# Appendix: Bottleneck delay of a burn-in board just beyond the runaway threshold

## A.1 Heat balance and statement

A device in a burn-in socket is treated as one thermal node at temperature $T$. It has heat capacity $C$ and is coupled to an oven at temperature $T_o$ through a thermal resistance $R$. It dissipates a constant power $P_d$ and a leakage power that grows exponentially with temperature. With the rise $u=T-T_o$ the heat balance is

$$RC\,\frac{du}{dt}=RP_d+RP_0e^{bu}-u .$$

Here $P_0$ is the leakage power at oven temperature and $b>0$ is its logarithmic temperature coefficient. The quantities $R$, $C$, $P_d$ and $b$ are constants, and $\ln$ is the natural logarithm. Define

$$\tau=RC,\qquad \varepsilon=1+bRP_d+\ln(bRP_0),\qquad x=bu+\ln(bRP_0).$$

Multiplying the heat balance by $b$ and inserting these definitions gives

$$\tau\,\frac{dx}{dt}=\varepsilon+g(x),\qquad g(x)=e^x-1-x. \tag{A1}$$

The function $g$ is convex and has its minimum $g(0)=0$. For $\varepsilon<0$ there are two equilibria, at $\varepsilon=0$ they merge at $x=0$, and for $\varepsilon>0$ there is none. The general statement concerns small positive $\varepsilon$: the temperature lingers near $x=0$ for a time whose leading form is

$$t_\ast=\pi RC\sqrt{\frac{2}{\varepsilon}} . \tag{A2}$$

The smallest model that gives (A2) as an identity has one node and a quadratic leakage law. It is solved in A.3 and compared with the exponential law in A.5.

## A.2 What the oven setting does

Let the leakage power be $P_r$ at a reference temperature $T_r$, so that $P_0=P_r e^{b(T_o-T_r)}$. The point $x=0$ then lies at the device temperature

$$T_s=T_r-\frac{\ln(bRP_r)}{b},$$

which does not depend on the oven temperature, and $x=b(T-T_s)$. Inserting $P_0$ into the definition of $\varepsilon$ gives

$$\varepsilon=b\,(T_o-T_c),\qquad T_c=T_s-\frac1b-RP_d .$$

Thus $T_c$ is the threshold oven temperature. An oven set too high by $\delta=T_o-T_c>0$ has $\varepsilon=b\delta$, and (A2) becomes

$$t_\ast=\pi RC\sqrt{\frac{2}{b\delta}} .$$

## A.3 The one-node quadratic model

At $T_s$ the exponential leakage power equals $1/(bR)$. Replace the exponential law by the quadratic law with the same value, slope and curvature at that temperature:

$$P_L(T)=\frac{1}{bR}\left(1+x+\frac{x^2}{2}\right)=\frac{(1+x)^2+1}{2bR},\qquad x=b(T-T_s).$$

This power is positive at every temperature, and it increases with temperature for $x>-1$. The heat balance $C\,dT/dt=P_d+P_L-(T-T_o)/R$ becomes

$$\tau\,\frac{dx}{dt}=\varepsilon+\frac{x^2}{2}. \tag{A3}$$

The linear terms have cancelled, because at $T_s$ the leakage power rises with temperature at the rate $1/R$ at which the heat removed rises.

For $\varepsilon>0$, separation of variables, with $t=0$ at $x=0$, gives

$$x(t)=\sqrt{2\varepsilon}\,\tan\!\left(\sqrt{\frac{\varepsilon}{2}}\;\frac{t}{\tau}\right). \tag{A4}$$

The tangent runs from $-\infty$ to $+\infty$ while its argument runs from $-\pi/2$ to $\pi/2$. The complete passage therefore takes

$$\tau\int_{-\infty}^{\infty}\frac{dx}{\varepsilon+x^2/2}=\pi\tau\sqrt{\frac{2}{\varepsilon}}=t_\ast ,$$

for every $\varepsilon>0$. In this model (A2) is an identity.

**Where the time is spent.** The time between $x=-X$ and $x=X$ is

$$t_q(X)=2\tau\sqrt{\frac{2}{\varepsilon}}\,\arctan\frac{X}{\sqrt{2\varepsilon}} . \tag{A5}$$

For $X=\sqrt{2\varepsilon}$ the arctangent is $\pi/4$, so half of $t_\ast$ is spent within

$$|T-T_s|\le\frac{\sqrt{2\varepsilon}}{b}=\sqrt{\frac{2\delta}{b}} .$$

This interval shrinks as $\delta\to0$ while $t_\ast$ grows, which gives the word "lingers" a definite meaning. The slowest heating rate occurs at $T_s$ and equals $\varepsilon/(b\tau)=\delta/\tau$.

**What a finite window misses.** For positive $y$, $\arctan(1/y)=\pi/2-\arctan y$ and $\arctan y<y$. With $y=\sqrt{2\varepsilon}/X$, (A5) yields

$$0<t_\ast-t_q(X)=2\tau\sqrt{\frac{2}{\varepsilon}}\,\arctan\frac{\sqrt{2\varepsilon}}{X}<\frac{4\tau}{X}. \tag{A6}$$

The missing time stays bounded as $\varepsilon\to0$, whereas $t_\ast$ diverges. The ratio $t_q(X)/t_\ast$ therefore tends to 1 for every fixed $X>0$.

## A.4 Numbers for a model board

The model board has the assumed parameters $R=$ 2 K/W, $C=$ 20 J/K, $b=$ 0.04 K$^{-1}$, $P_d=$ 10 W, and $P_r=$ 1 W at $T_r=$ 350 K. They give

- a thermal time constant $\tau=$ 40 s,
- a bottleneck temperature $T_s=$ 413.1 K,
- a threshold oven temperature $T_c=$ 368.1 K.

Let the oven be set 0.5 K above the threshold. Then $P_0=$ 2.11 W and $\varepsilon=$ 0.0200. The quadratic model gives a complete passage time of 1257 s, or 31.4 time constants. Half of this time is spent within 5 K of $T_s$, where the heating rate falls to 0.0125 K/s.

## A.5 Comparison with the exponential law

Both laws are now followed through the same window $-1\le x\le1$, which is the temperature interval $|T-T_s|\le1/b$. For the quadratic law the time is $t_q(1)$ from (A5). For the exponential law it is

$$t_e=\tau\int_{-1}^{1}\frac{dx}{\varepsilon+e^x-1-x}. \tag{A7}$$

The table gives the results for three oven excesses.

| $\delta$ (K) | $\varepsilon$ | $t_\ast$ (s) | $t_q(1)$ (s) | $t_e$ (s) | $t_e/t_\ast$ |
|---|---|---|---|---|---|
| 0.125 | 0.00500 | 2513 | 2354 | 2356 | 0.938 |
| 0.5 | 0.0200 | 1257 | 1099 | 1100 | 0.875 |
| 2 | 0.0800 | 628.3 | 476.1 | 476.0 | 0.758 |

Each fourfold reduction of $\delta$ doubles $t_\ast$. In all three rows $t_e$ and $t_q(1)$ differ by less than $\tau/8$, and the last column rises as the oven approaches the threshold.

**Why the two laws share the leading time.** Pair the points $x$ and $-x$ for $0<x\le1$, and set

$$c=\cosh x-1,\qquad s=\sinh x-x .$$

Then $g(\pm x)=c\pm s$, and $c>s>0$ because $g(-x)>0$. The paired difference between the two integrands is

$$\frac{1}{\varepsilon+c+s}+\frac{1}{\varepsilon+c-s}-\frac{2}{\varepsilon+x^2/2}
=-\frac{2(c-x^2/2)}{(\varepsilon+c)(\varepsilon+x^2/2)}+\frac{2s^2}{(\varepsilon+c)\left[(\varepsilon+c)^2-s^2\right]} .$$

The magnitude of each term on the right decreases as $\varepsilon$ increases, so its value at $\varepsilon=0$ is a bound. The expansions $c=x^2/2+x^4/24+\dots$ and $s=x^3/6+\dots$ show that at $\varepsilon=0$ the two terms tend to $-1/3$ and $4/9$ as $x\to0$. Both are therefore bounded on $0<x\le1$, uniformly in $\varepsilon$. By dominated convergence,

$$\lim_{\varepsilon\to0^+}\frac{t_e-t_q(1)}{\tau}=D,\qquad
D=\int_0^1\left[\frac{1}{g(x)}+\frac{1}{g(-x)}-\frac{4}{x^2}\right]dx=0.111. \tag{A8}$$

By (A6) with $X=1$, $t_\ast-t_q(1)$ tends to $4\tau$. Hence

$$t_e=\pi RC\sqrt{\frac{2}{\varepsilon}}-(4-D)\,RC+o(1)\,RC\qquad(\varepsilon\to0^+), \tag{A9}$$

where $o(1)$ denotes a term that tends to zero. This proves the general statement for the exponential law: $t_e/t_\ast\to1$. At $\varepsilon=$ 10⁻⁴ direct integration gives $(t_e-t_\ast)/\tau=$ −3.896, and the limiting value is $D-4=$ −3.889.

**From insertion to runaway.** A device inserted at oven temperature starts at $u=0$, that is at $x_0=\varepsilon-1-bRP_d$. Let $\varepsilon<bRP_d$, so that it starts below the window. Two bounds cover the rest of its path under the exponential law:

- Before the window, $g(x)\ge g(-1)=e^{-1}$, and the distance to cover is $bRP_d-\varepsilon$. The time needed is less than $e\,bRP_d\,\tau$, where $e$ is Euler's number.
- After the window, $g(x)>x^2/2$. The time from $x=1$ to divergence is less than $\tau\int_1^\infty 2\,dx/x^2=2\tau$.

Neither bound depends on $\varepsilon$, so the total time from insertion to divergence also has the leading form (A2). For the board with $\delta=$ 0.5 K the two bounds add up to 167 s. Direct integration of the complete path gives 1181 s, which is 0.940 times $t_\ast$.

The passage time is plotted against the oven excess $\delta$ on logarithmic axes, with $R=$ 2 K/W, $C=$ 20 J/K, $b=$ 0.04 K$^{-1}$ and $P_d=$ 10 W held fixed. Both times for the exponential law, that of the complete path and that of the window $-1\le x\le1$, lie below $t_\ast$ and merge with its straight line as the oven approaches the threshold.

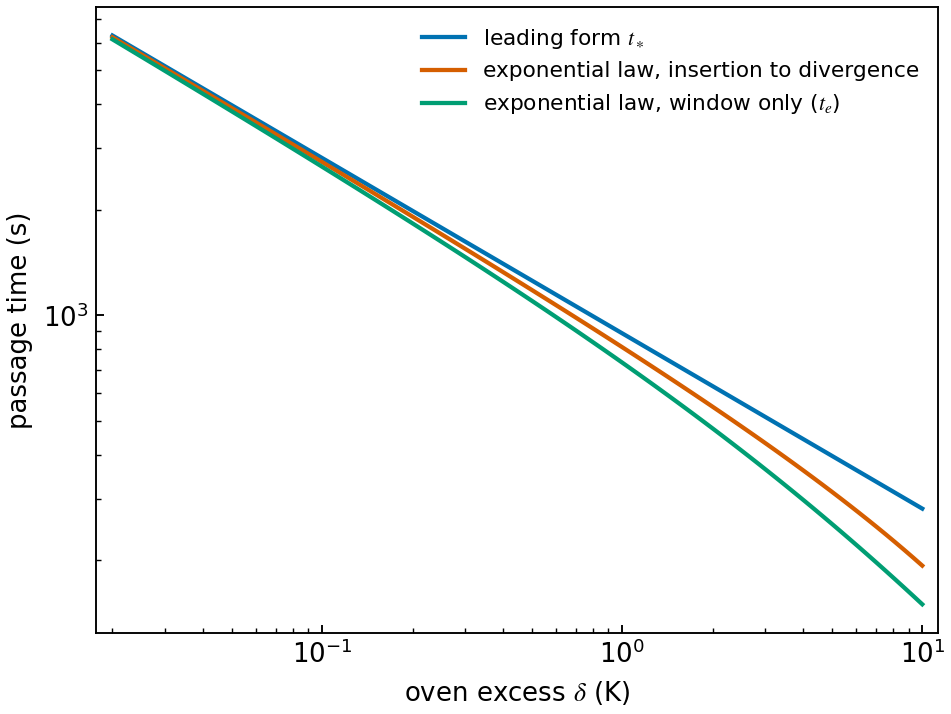

The quadratic node thus carries the whole divergent part of the delay, $\pi RC\sqrt{2/\varepsilon}$. Over a fixed temperature window around $T_s$, the higher terms of the exponential change the time by an amount that stays bounded in units of $RC$ as the oven approaches its threshold setting from above.